\section*{How thermal motion limits a nanobeam clock, and how the limit responds to change}

A self-sustained oscillator consists of a vibrating mode and a loop that replaces the energy lost to damping. The mode here belongs to a model nanobeam of the silicon nitride kind, with frequency $f_0=\omega_0/2\pi$ of 100 MHz, held at 4 K. Its assumed parameters are a quality factor $Q$ of 20000, an effective mass $m$ of 10⁻¹⁶ kg and a vibration amplitude $a$ of 0.5 nm. All numerical results belong to this model.

The question is one of response: if one condition changes, does the clock become better or worse, and by what factor? At each pause, commit to a sign and a size before reading on.

\subsection*{1. The rule that makes the predictions}

\textbf{Premises.} The mode is linear and its resonance frequency is constant. The loop adds no noise. It returns a force of constant amplitude $F_0$ that follows the phase of the velocity without delay. The thermal force is classical and white, the stored energy is much larger than $k_BT$, and averaging times span many periods.

For the nanobeam, $\hbar\omega_0/(k_BT)$ is 0.00120 and $k_BT/E$ is 1.12 × 10⁻⁵, where $E$ is the stored energy. Both ratios are small, as the premises require.

With damping rate $\gamma=\omega_0/Q$, the displacement $x$ obeys
\begin{equation}
m\ddot x+m\gamma\dot x+m\omega_0^2x=F_{\rm loop}+F_{\rm th},
\qquad
\langle F_{\rm th}(t)F_{\rm th}(t')\rangle=2m\gamma k_BT\,\delta(t-t').
\end{equation}
The strength of the thermal force follows from equipartition. Without the loop, a unit impulse produces the displacement $h(t)=e^{-\gamma t/2}\sin(\omega_1t)/(m\omega_1)$, with $\omega_1^2=\omega_0^2-\gamma^2/4$. Therefore
\begin{equation}
\langle x^2\rangle=2m\gamma k_BT\int_0^\infty h(t)^2\,dt=\frac{k_BT}{m\omega_0^2},
\end{equation}
which gives the mean potential energy $k_BT/2$.

Now write $x=a\cos\psi$ and $\dot x=-\omega_0a\sin\psi$, with $\psi=\omega_0t+\phi$. If $f$ denotes the sum of the loop, damping and thermal forces, these two definitions and the equation of motion give
\begin{equation}
\dot a=-\frac{f\sin\psi}{m\omega_0},\qquad
\dot\phi=-\frac{f\cos\psi}{m\omega_0a}.
\end{equation}

\textbf{Pause and predict.} The loop keeps the amplitude steady. Does it also restore the phase after a thermal kick?

It does not. The loop force $-F_0\sin\psi$ and the damping force are both proportional to $\sin\psi$. In the phase equation they are multiplied by $\cos\psi$, and the product averages to zero over a period. The amplitude equation, by contrast, becomes
\begin{equation}
\dot a=-\frac{\gamma a}{2}+\frac{F_0}{2m\omega_0}
\end{equation}
apart from noise, so the amplitude relaxes to $a=F_0/(m\gamma\omega_0)$. A phase error has no such restoring term and stays.

Thermal kicks at different times are independent, so their phase variances add. Since $\cos^2\psi$ averages to $1/2$, the phase change $\Delta\phi$ during a time $\tau$ has variance
\begin{equation}
\langle\Delta\phi^2\rangle
=\frac{2m\gamma k_BT}{m^2\omega_0^2a^2}\,\frac{\tau}{2}
=\frac{\omega_0k_BT}{2QE}\,\tau,
\qquad E=\frac12m\omega_0^2a^2 .
\end{equation}

The mean fractional frequency error over one interval is $\bar y=\Delta\phi/(\omega_0\tau)$. The Allan variance is defined from two adjacent intervals by $\sigma_y^2=\frac12\langle(\bar y_2-\bar y_1)^2\rangle$. The two phase changes are independent, so the variance of their difference is twice that of either one. The factor $1/2$ in the definition cancels this 2:
\begin{equation}
\sigma_y^2(\tau)=\frac{\langle\Delta\phi^2\rangle}{\omega_0^2\tau^2},
\qquad
\boxed{\;\sigma_y(\tau)=\sqrt{\frac{k_BT}{2QE\omega_0\tau}}\;}
\end{equation}

At an averaging time of 1 s, the nanobeam stores 4.93 × 10⁻¹⁸ J and has an Allan deviation of 6.67 × 10⁻¹⁰. This is the baseline for every change below.

For small changes, the rule becomes a balance of fractional changes:
\begin{equation}
\frac{d\sigma_y}{\sigma_y}=\frac12\left(\frac{dT}{T}-\frac{dQ}{Q}-\frac{dE}{E}-\frac{d\omega_0}{\omega_0}-\frac{d\tau}{\tau}\right).
\end{equation}
The balance carries a warning: $E$ may depend on $Q$ or $\omega_0$. A prediction needs to say what the drive holds fixed.

\subsection*{2. Change the temperature}

The beam is warmed from 4 K to 77 K, while $Q$, $\omega_0$ and the amplitude are held fixed.

\textbf{Pause and predict.} Does $\sigma_y$ grow in proportion to $T$, or more slowly?

\textbf{Reasoning.} Warming strengthens the random force. The force variance is proportional to $T$, but $\sigma_y$ is a root-mean-square quantity. It therefore grows as $\sqrt T$.

\textbf{Calculation.}
\begin{equation}
\frac{\sigma_y'}{\sigma_y}=\sqrt{\frac{T'}{T}} .
\end{equation}
The factor is 4.39, and the Allan deviation rises to 2.93 × 10⁻⁹. The prime marks the value after the change, here and below.

\subsection*{3. Change the amplitude}

Return to 4 K and double the vibration amplitude by doubling the loop force. The mode is still taken to be linear.

\textbf{Pause and predict.} The energy becomes four times larger. Is the improvement in $\sigma_y$ a factor of 4, 2 or $\sqrt2$?

\textbf{Reasoning.} Picture the oscillation as an arrow of length $a$ that turns at the frequency of the mode. A thermal kick displaces the tip by a distance that does not depend on $a$. For a small kick, the resulting angle is the part of this displacement perpendicular to the arrow, divided by $a$. Doubling the length halves the angle.

\textbf{Calculation.} With $E\propto a^2$,
\begin{equation}
\frac{\sigma_y'}{\sigma_y}=\sqrt{\frac{E}{E'}}=\frac{a}{a'}=\frac12 .
\end{equation}
The Allan deviation falls to 3.34 × 10⁻¹⁰.

\subsection*{4. Change the averaging time}

Restore the original amplitude and extend the averaging time from 1 s to 100 s.

\textbf{Pause and predict.} Give two signs this time. What happens to the frequency error, and what happens to the accumulated phase error?

\textbf{Reasoning.} The phase performs a random walk, so its root-mean-square change grows as $\sqrt\tau$. The frequency error is that change divided by $\omega_0\tau$, and it falls as $1/\sqrt\tau$. The two quantities move in opposite directions.

\textbf{Calculation.}
\begin{equation}
\frac{\sigma_y'}{\sigma_y}=\sqrt{\frac{\tau}{\tau'}},\qquad
\frac{\Delta\phi'_{\rm rms}}{\Delta\phi_{\rm rms}}=\sqrt{\frac{\tau'}{\tau}} .
\end{equation}
The Allan deviation falls to 6.67 × 10⁻¹¹. Meanwhile the root-mean-square phase change rises from 0.419 rad to 4.19 rad. A longer average gives a better estimate of frequency, while the clock's phase continues to wander.

\subsection*{5. Change the quality factor}

Return to an averaging time of 1 s and halve $Q$, with $m$ and $\omega_0$ fixed. Three ways of running the loop give three different responses:
\begin{itemize}
\item[(a)] the amplitude is held fixed;
\item[(b)] the mean mechanical power delivered by the loop is held fixed;
\item[(c)] the loop force amplitude is held fixed.
\end{itemize}

\textbf{Pause and predict.} Rank the three cases from the smallest loss of stability to the largest.

\textbf{Reasoning.} Halving $Q$ doubles the damping rate. The same coupling to the bath that damps the motion also supplies the random force, so its variance doubles in all three cases. In case (a), this is the whole effect. In case (b), the same power now sustains half the energy. In case (c), the same force sustains half the amplitude, hence one quarter of the energy. The loss therefore increases from (a) to (b) to (c).

\textbf{Calculation.} The steady power equals the mean damping loss,
\begin{equation}
P=m\gamma\langle\dot x^2\rangle=\gamma E=\frac{\omega_0E}{Q},
\end{equation}
and the steady amplitude is $a=F_0Q/(m\omega_0^2)$. The energies at fixed power and at fixed force are
\begin{equation}
E_P=\frac{PQ}{\omega_0},\qquad
E_F=\frac{F_0^2Q^2}{2m\omega_0^2}.
\end{equation}
Inserting each into the boxed rule gives
\begin{equation}
\sigma_y\big|_P=\frac1Q\sqrt{\frac{k_BT}{2P\tau}},\qquad
\sigma_y\big|_F=\sqrt{\frac{m\omega_0k_BT}{F_0^2Q^3\tau}} .
\end{equation}
At fixed amplitude, $\sigma_y\propto Q^{-1/2}$. At fixed power it varies as $Q^{-1}$, and at fixed force as $Q^{-3/2}$. Halving $Q$ thus multiplies the Allan deviation by $\sqrt2$, 2 and $2\sqrt2$, respectively. The new values are 9.44 × 10⁻¹⁰, 1.33 × 10⁻⁹ and 1.89 × 10⁻⁹.

$Q$ is varied in the figure, which shows the Allan deviation for the three ways of running the loop, with $m$ and $\omega_0$ fixed, at 4 K and an averaging time of 1 s. The amplitude, power or force is held at its baseline value, so the three lines cross at the original $Q$ of 20000. Below the crossing, fixed force gives the largest Allan deviation; above it, the order is reversed and fixed force gives the smallest.

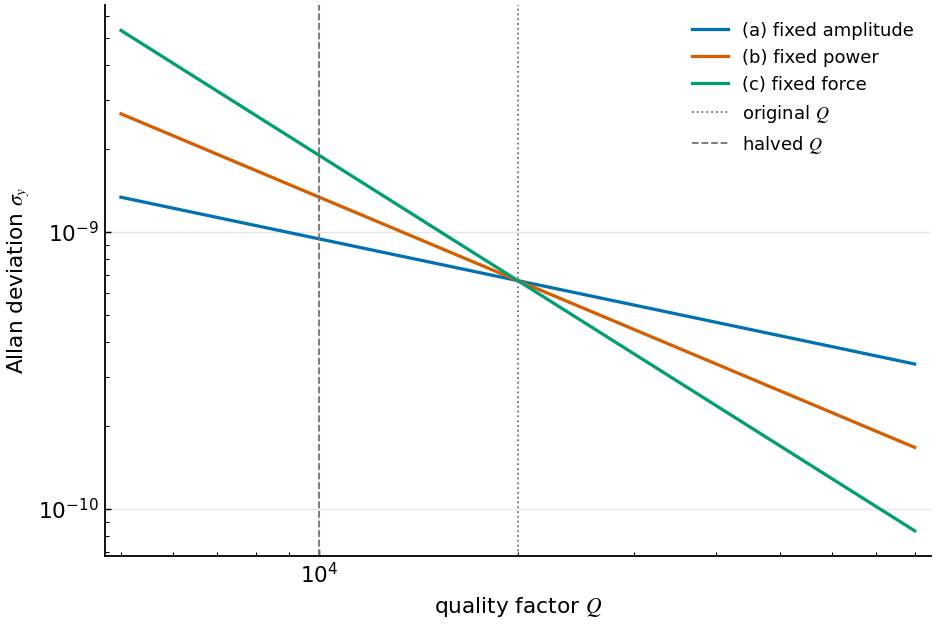

\subsection*{6. Change the frequency}

Restore $Q$ and double $\omega_0$ by making the beam four times stiffer at the same effective mass. Hold $Q$ fixed as well.

\textbf{Pause and predict.} Is the faster oscillator more stable if its amplitude is held fixed? Is it more stable if its power is held fixed?

\textbf{Reasoning.} At fixed amplitude, the stored energy rises fourfold because $E\propto\omega_0^2$. The rule contains another factor $\omega_0$ beside $E$, so the denominator grows eightfold. At fixed power, a faster mode with the same $Q$ loses its energy at a higher rate, and the sustained energy falls as $1/\omega_0$. The product $E\omega_0$ then stays constant.

\textbf{Calculation.}
\begin{equation}
\left.\frac{\sigma_y'}{\sigma_y}\right|_a=\left(\frac{\omega_0}{\omega_0'}\right)^{3/2}=\frac{1}{2\sqrt2},
\qquad
\left.\frac{\sigma_y'}{\sigma_y}\right|_P=1 .
\end{equation}
At fixed amplitude the Allan deviation falls to 2.36 × 10⁻¹⁰. At fixed power it remains 6.67 × 10⁻¹⁰. The benefit of a higher frequency in the first case is paid for with drive power, which rises by a factor of 8.

\subsection*{7. Give the loop a memory}

The last change concerns a premise. Restore the original beam and insert a noiseless band-pass filter centred on $\omega_0$, followed by a limiter that keeps the force amplitude constant. The filter's envelope response time $\tau_L$ is an assumed 0.02 ms. The amplitude relaxation time of the beam, $2/\gamma$, is 0.0637 ms.

\textbf{Pause and predict.} The loop now responds late to a phase kick. Does this delay raise or lower the long-time Allan deviation?

\textbf{Reasoning.} Just after a kick, the filter still carries the earlier phase. The force it supplies pulls the beam partly back towards that phase, while the filter moves towards the beam. They meet at a phase between the old and the new one. Part of the kick is undone, so the long-time deviation falls.

\textbf{Calculation.} Let $\theta$ be the phase carried by the loop force, $F_{\rm loop}=-F_0\sin(\omega_0t+\theta)$. Its period average in the phase equation is $(\gamma/2)\sin(\theta-\phi)$. For small phase differences,
\begin{equation}
\dot\phi=\frac\gamma2(\theta-\phi)+\xi,\qquad
\dot\theta=\frac{\phi-\theta}{\tau_L},
\end{equation}
where $\xi$ is the thermal phase rate found in Section 1. With $r=\gamma\tau_L/2$, add $r$ times the second equation to the first. The coupling terms cancel:
\begin{equation}
\frac{d}{dt}(\phi+r\theta)=\xi .
\end{equation}
The difference $\delta=\phi-\theta$ obeys $\dot\delta=-\lambda\delta+\xi$, with $\lambda=\gamma/2+1/\tau_L$, so its variance stays bounded. The integral of $\xi$ has a variance that grows with time. At long times $\phi$ and $\theta$ therefore share the same random walk, and
\begin{equation}
\frac{\sigma_y'}{\sigma_y}\longrightarrow\frac{1}{1+r}
=\frac{1}{1+\omega_0\tau_L/(2Q)} .
\end{equation}

How long is long enough? Write $\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t')$ with the Dirac delta on the right. The root-mean-square difference between the two phases is then $\sqrt{D/\lambda}$. The Allan deviation uses the second difference of $\phi$, with weights $1,-2,1$. In this combination the bounded part contributes at most $4r\sqrt{D/\lambda}$, compared with $\sqrt{4D\tau}$ from the random walk. The relative correction to the long-time result is therefore at most $2r/\sqrt{\lambda\tau}$, which is 0.00245 here.

The filter multiplies the Allan deviation by 0.761 and brings it to 5.08 × 10⁻¹⁰. Setting $\tau_L=0$ recovers the boxed rule.

\subsection*{8. Test yourself: cancel the warming}

The beam is again at 77 K, with the memoryless loop and the original $Q$ and $\omega_0$. You want the Allan deviation it had at 4 K.

\textbf{Pause and predict.} Which needs the larger factor of increase: the amplitude at fixed averaging time, or the averaging time at fixed amplitude?

\textbf{Answer.} The rule depends on $T/(a^2\tau)$. Keeping this ratio constant requires
\begin{equation}
a'=a\sqrt{\frac{T'}{T}}\quad(\tau'=\tau),
\qquad\text{or}\qquad
\tau'=\tau\,\frac{T'}{T}\quad(a'=a).
\end{equation}
The averaging time needs the larger factor, because the amplitude enters squared. The linear model asks for an amplitude of 2.19 nm, or an averaging time of 19.2 s.